# Minimum high-frequency capacitance and substrate doping: limits and scaling

## Premises and the formula

I treat a uniformly doped n-type substrate with fully ionised donors of density $N$, under an insulator of thickness $d$ and permittivity $\varepsilon_{ox}$. All capacitances are per unit area, $q>0$ is the elementary charge, and $\psi$ denotes the upward band bending divided by $q$, counted positive. The electrostatic surface potential relative to the bulk is then $-\psi_s$.

With Boltzmann statistics and $N\gg n_i$, the bulk Fermi potential is $\phi_F=(kT/q)\ln(N/n_i)$. I pin the dc band bending at $\psi_s=2\phi_F$. There the surface hole density is $(n_i^2/N)\,e^{2q\phi_F/kT}=N$. I place the inversion holes in a sheet at the interface and let the ac signal be too fast for their charge to change.

In the depletion approximation, integrating the field $qN(W-x)/\varepsilon_s$ from $0$ to $W$ gives

$$\psi_s=\frac{qNW^2}{2\varepsilon_s},\qquad W_{max}=\sqrt{\frac{4\varepsilon_s kT\ln(N/n_i)}{q^2N}} .$$

The ac charge comes from the moving depletion edge, $\delta Q=qN\,\delta W$, while $\delta\psi_s=qNW\,\delta W/\varepsilon_s$. Hence $\delta\psi_s/\delta Q=W/\varepsilon_s$, and adding the insulator drop gives

$$\frac1{C_{min}}=\frac1{C_{ox}}+\frac{W_{max}}{\varepsilon_s},\qquad C_{ox}=\frac{\varepsilon_{ox}}{d}.$$

The dc bending is pinned, but its small ac modulation is what produces the second term.

## Dimensional analysis

In Poisson's equation for $q\psi/kT$, the densities enter as $q^2N/(\varepsilon_s kT)$ and $q^2n_i/(\varepsilon_s kT)$, both inverse squared lengths. The insulator adds one length, its semiconductor-equivalent thickness $t=\varepsilon_s d/\varepsilon_{ox}$. Three quantities built from one dimension leave two groups. I choose

$$u=\frac{N}{n_i},\qquad \beta=\frac{2L_i}{t},\qquad L_i=\sqrt{\frac{\varepsilon_s kT}{q^2n_i}} .$$

From here on I write $W$ for $W_{max}$. The result becomes

$$W=2L_i\sqrt{\frac{\ln u}{u}},\qquad r\equiv\frac{C_{min}}{C_{ox}}=\frac{t}{t+W}=\frac1{1+\beta\sqrt{\ln u/u}} .$$

The crossover between insulator control and depletion control is $W=t$, where $r=1/2$.

## The model's numbers

My setting is n-Si at 300 K with $N=$ 10¹⁷ cm$^{-3}$ under 5 nm of SiO$_2$. For silicon I use the compiled static dielectric constant 11.7 (Ioffe Institute, 300 K). I assume $n_i=$ 10¹⁰ cm$^{-3}$ and a relative insulator permittivity of 3.9. The capacitances and dopings below are therefore results of this model.

| Quantity | Value |
|---|---|
| $\ln u$ | 16.1 |
| $2\phi_F$ | 0.833 V |
| $L_i$ | 40.9 µm |
| $W$ | 104 nm |
| $t$ | 15 nm |
| $C_{ox}$ | 691 nF/cm² |
| $C_{min}$ | 87.2 nF/cm² |
| $r$ | 0.126 |

Since $t<W$, this capacitor lies on the depletion-controlled side.

## Insulator thickness and permittivity

Writing $C_{min}=\varepsilon_s/(t+W)$, I expand on both sides of the crossover:

$$t\ll W:\quad C_{min}=\frac{\varepsilon_s}{W}\left[1-\frac tW+O\!\left(\frac{t^2}{W^2}\right)\right],$$

$$t\gg W:\quad C_{min}=C_{ox}\left[1-\frac Wt+O\!\left(\frac{W^2}{t^2}\right)\right].$$

The local exponent joining the two limits is $\partial\ln C_{min}/\partial\ln d=-r$. It runs from $0$ for a thin insulator to $-1$ for a thick one.

For the setting, $t/W=$ 0.144. The leading thin-insulator estimate of $r$ is this same number; its first correction gives $t/W-(t/W)^2=$ 0.124, against the full value 0.126. At fixed doping the crossover thickness is

$$d^*=\frac{\varepsilon_{ox}W}{\varepsilon_s},$$

or 34.6 nm.

The insulator permittivity acts through $d/\varepsilon_{ox}$. Small $\varepsilon_{ox}$ therefore gives the thick-insulator limit, and large $\varepsilon_{ox}$ the thin one. The crossover relative permittivity at this $d$ is 0.564. It lies below one, so every insulator of this thickness with a static relative permittivity of at least one stays on the side $t<W$ in this model.

## Semiconductor permittivity

Here $W$ itself depends on $\varepsilon_s$. With $B=\sqrt{4kT\ln u/(q^2N)}$, the formula is

$$\frac1{C_{min}}=\frac1{C_{ox}}+\frac B{\sqrt{\varepsilon_s}} .$$

For small $\varepsilon_s$ I get $C_{min}\simeq(\sqrt{\varepsilon_s}/B)\,[1-\sqrt{\varepsilon_s}/(BC_{ox})]$, and for large $\varepsilon_s$ I get $C_{min}\simeq C_{ox}\,[1-BC_{ox}/\sqrt{\varepsilon_s}]$. The crossover is $\varepsilon_s^*=(BC_{ox})^2$. With $N$, $n_i$ and $T$ held fixed, its relative value is 560.

## Doping

Differentiating $\ln W=\tfrac12(\ln\ln u-\ln u)+\text{const}$ at fixed $n_i$ gives

$$\frac{\partial\ln W}{\partial\ln N}=-\frac12\left(1-\frac1{\ln u}\right),\qquad
\frac{\partial\ln C_{min}}{\partial\ln N}=\frac{1-r}2\left(1-\frac1{\ln u}\right).$$

The logarithm thus weakens the square-root law by the factor $1-1/\ln u$. For $t\ll W$, where $r\to0$, $C_{min}$ follows this modified square root. At large $N$ it saturates as

$$r=1-\beta\sqrt{\frac{\ln u}{u}}+\beta^2\frac{\ln u}{u}+\dots$$

| $N$ (cm$^{-3}$) | $W$ (nm) | $r$ | $\partial\ln C_{min}/\partial\ln N$ |
|---|---|---|---|
| 1.00 × 10¹⁵ | 877 | 0.0168 | 0.449 |
| 10¹⁷ | 104 | 0.126 | 0.410 |
| 1.00 × 10¹⁸ | 35.1 | 0.299 | 0.331 |

At fixed $d$ the upper crossover solves $\ln u/u=\beta^{-2}$, which gives $N^*=$ 6.01 × 10¹⁸ cm$^{-3}$. I check this against the effective densities of states, taken equal in the model, $N_c=N_v=M$. With the compiled silicon gap $E_g=$ 1.12 eV (Wing 2021, 300 K), the relation $n_i=M e^{-E_g/2kT}$ gives $M=$ 2.56 × 10¹⁹ cm$^{-3}$. Then $N^*/M=$ 0.235. Boltzmann statistics requires this ratio to be much less than one, so I treat $N^*$ as an estimate of the crossover.

At what doping does control pass from the depletion layer to the insulator? The plot shows $r$ against $N$ for insulators of 5, 20 and 50 nm, with $T=$ 300 K, $n_i=$ 10¹⁰ cm$^{-3}$ and the relative permittivities 11.7 and 3.9 held fixed. All three curves rise with doping; the two thicker insulators cross $r=1/2$, the thickest at the lowest $N$, while the thinnest stays below it over the whole plotted range.

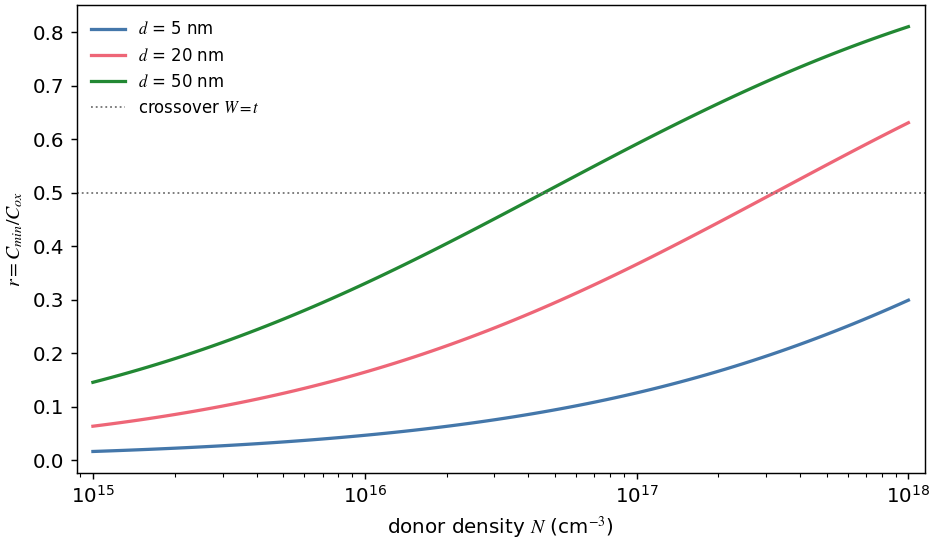

At the small end, $\ln u/u$ has its maximum $1/e$ at $u=e$. The formula would give a largest width $2L_i/\sqrt e$ there. The surface electron density is $N e^{-2\ln u}=N/u^2$, which at $u=e$ is still 13.5 % of $N$, and the bulk condition $N\gg n_i$ is also lost. Setting $u=1+\delta$ gives $W\simeq2L_i\sqrt\delta\,(1-3\delta/4)$, a formal limit outside the depletion premises. I use the branch $u\gg1$.

## Thermal tail of the majority carriers

The depletion edge has a correction that I can derive. Keeping the electrons in the charge density $qN(1-e^{-q\psi/kT})$, and the holes still in their sheet, I integrate Poisson's equation once. With $p=q\psi_s/kT$ and $L_D=\sqrt{\varepsilon_s kT/(q^2N)}$, the substrate charge is

$$Q=\frac{\varepsilon_s kT}{qL_D}\sqrt{2\,(p-1+e^{-p})} .$$

The effective width $\varepsilon_s\,d\psi_s/dQ$ is then

$$W_{eff}=L_D\frac{\sqrt{2(p-1+e^{-p})}}{1-e^{-p}} .$$

At pinning $p=2\ln u$ and $e^{-p}=u^{-2}$. Dropping terms of order $u^{-2}$ leaves

$$W_{eff}=2L_D\sqrt{\ln u-\tfrac12}\simeq W\left(1-\frac1{4\ln u}\right).$$

For the setting the width falls by 1.56 %. This correction scales inversely with $\ln u$.

## Temperature and intrinsic density

At fixed $T$ and $N$, $\partial\ln W/\partial\ln n_i=-1/(2\ln u)$. To vary the temperature, I take a constant gap, constant permittivities, full ionisation and $M\propto T^{3/2}$. Then $kT\ln u=E_g/2-kT\ln(M/N)$, and

$$W=W_0\sqrt{1-2\theta},\qquad W_0=\sqrt{\frac{2\varepsilon_sE_g}{q^2N}},\qquad \theta=\frac{kT}{E_g}\ln\frac MN .$$

For $0<\theta\ll1$ with $M\gg N$, the gap sets the width:

$$W=W_0\left(1-\theta-\tfrac12\theta^2+\dots\right).$$

The setting has $\theta=$ 0.128 and $W_0=$ 120 nm; the first-order form gives 105 nm. Because $d[T\ln(M/N)]/dT=\ln(M/N)+3/2$ is positive for $M>N$, heating narrows the layer and raises $C_{min}$.

I place the thermal crossover at $\theta=1/4$, where the band bending has dropped to half the gap. The model puts it at 512 K. The limit $\theta\to1/2$ means $n_i\to N$, reached at 903 K. There $W\to W_0\sqrt{1-2\theta}\to0$ formally, but the condition $u\gg1$ has already been lost.

## From a reading to the doping

A measured ratio $r$ gives $W=t(1/r-1)$. I define $y=(W/2L_i)^2$ and $v=\ln u$, so the implicit equation is

$$v e^{-v}=y,\qquad N=n_i\frac vy .$$

For $u>e$ the left side falls monotonically from $1/e$ to $0$, so each $0<y<1/e$ gives one doping. With $\Lambda=\ln(1/y)$ the equation reads $v=\Lambda+\ln v$. Iterating it for large $\Lambda$ yields

$$N=\frac{n_i}{y}\left[\Lambda+\ln\Lambda+\frac{\ln\Lambda}\Lambda+O\!\left(\frac{\ln^2\Lambda}{\Lambda^2}\right)\right].$$

As an exercise I take a made-up reading $r=$ 0.15 with the same insulator. It gives $W=$ 85 nm and, by solving the implicit equation, $N=$ 1.531 × 10¹⁷ cm$^{-3}$. The three-term expansion gives 1.531 × 10¹⁷ cm$^{-3}$.

Differentiation at fixed $t$ and $n_i$ gives the reading's error gain,

$$\frac{\partial\ln N}{\partial\ln r}=\frac{2v}{(v-1)(1-r)} .$$

For this reading the gain is 2.50: a small relative error in $r$ is multiplied by that factor. As $r\to0$ the gain tends to $2v/(v-1)$; as $r\to1$ it diverges as $1/(1-r)$. A thick insulator therefore hides the doping.

At fixed $W$ and $T$, the assumed intrinsic density enters through

$$\frac{\partial\ln N}{\partial\ln n_i}=-\frac1{v-1}.$$

Doubling $n_i$ changes the inferred doping by −4.47 %. Including the electron tail replaces $v e^{-v}=y$ by $(v-\tfrac12)e^{-v}=y$. To leading order this shifts $\ln N$ by $-1/[2(v-1)]$; solving the modified equation changes $N$ by −3.22 %.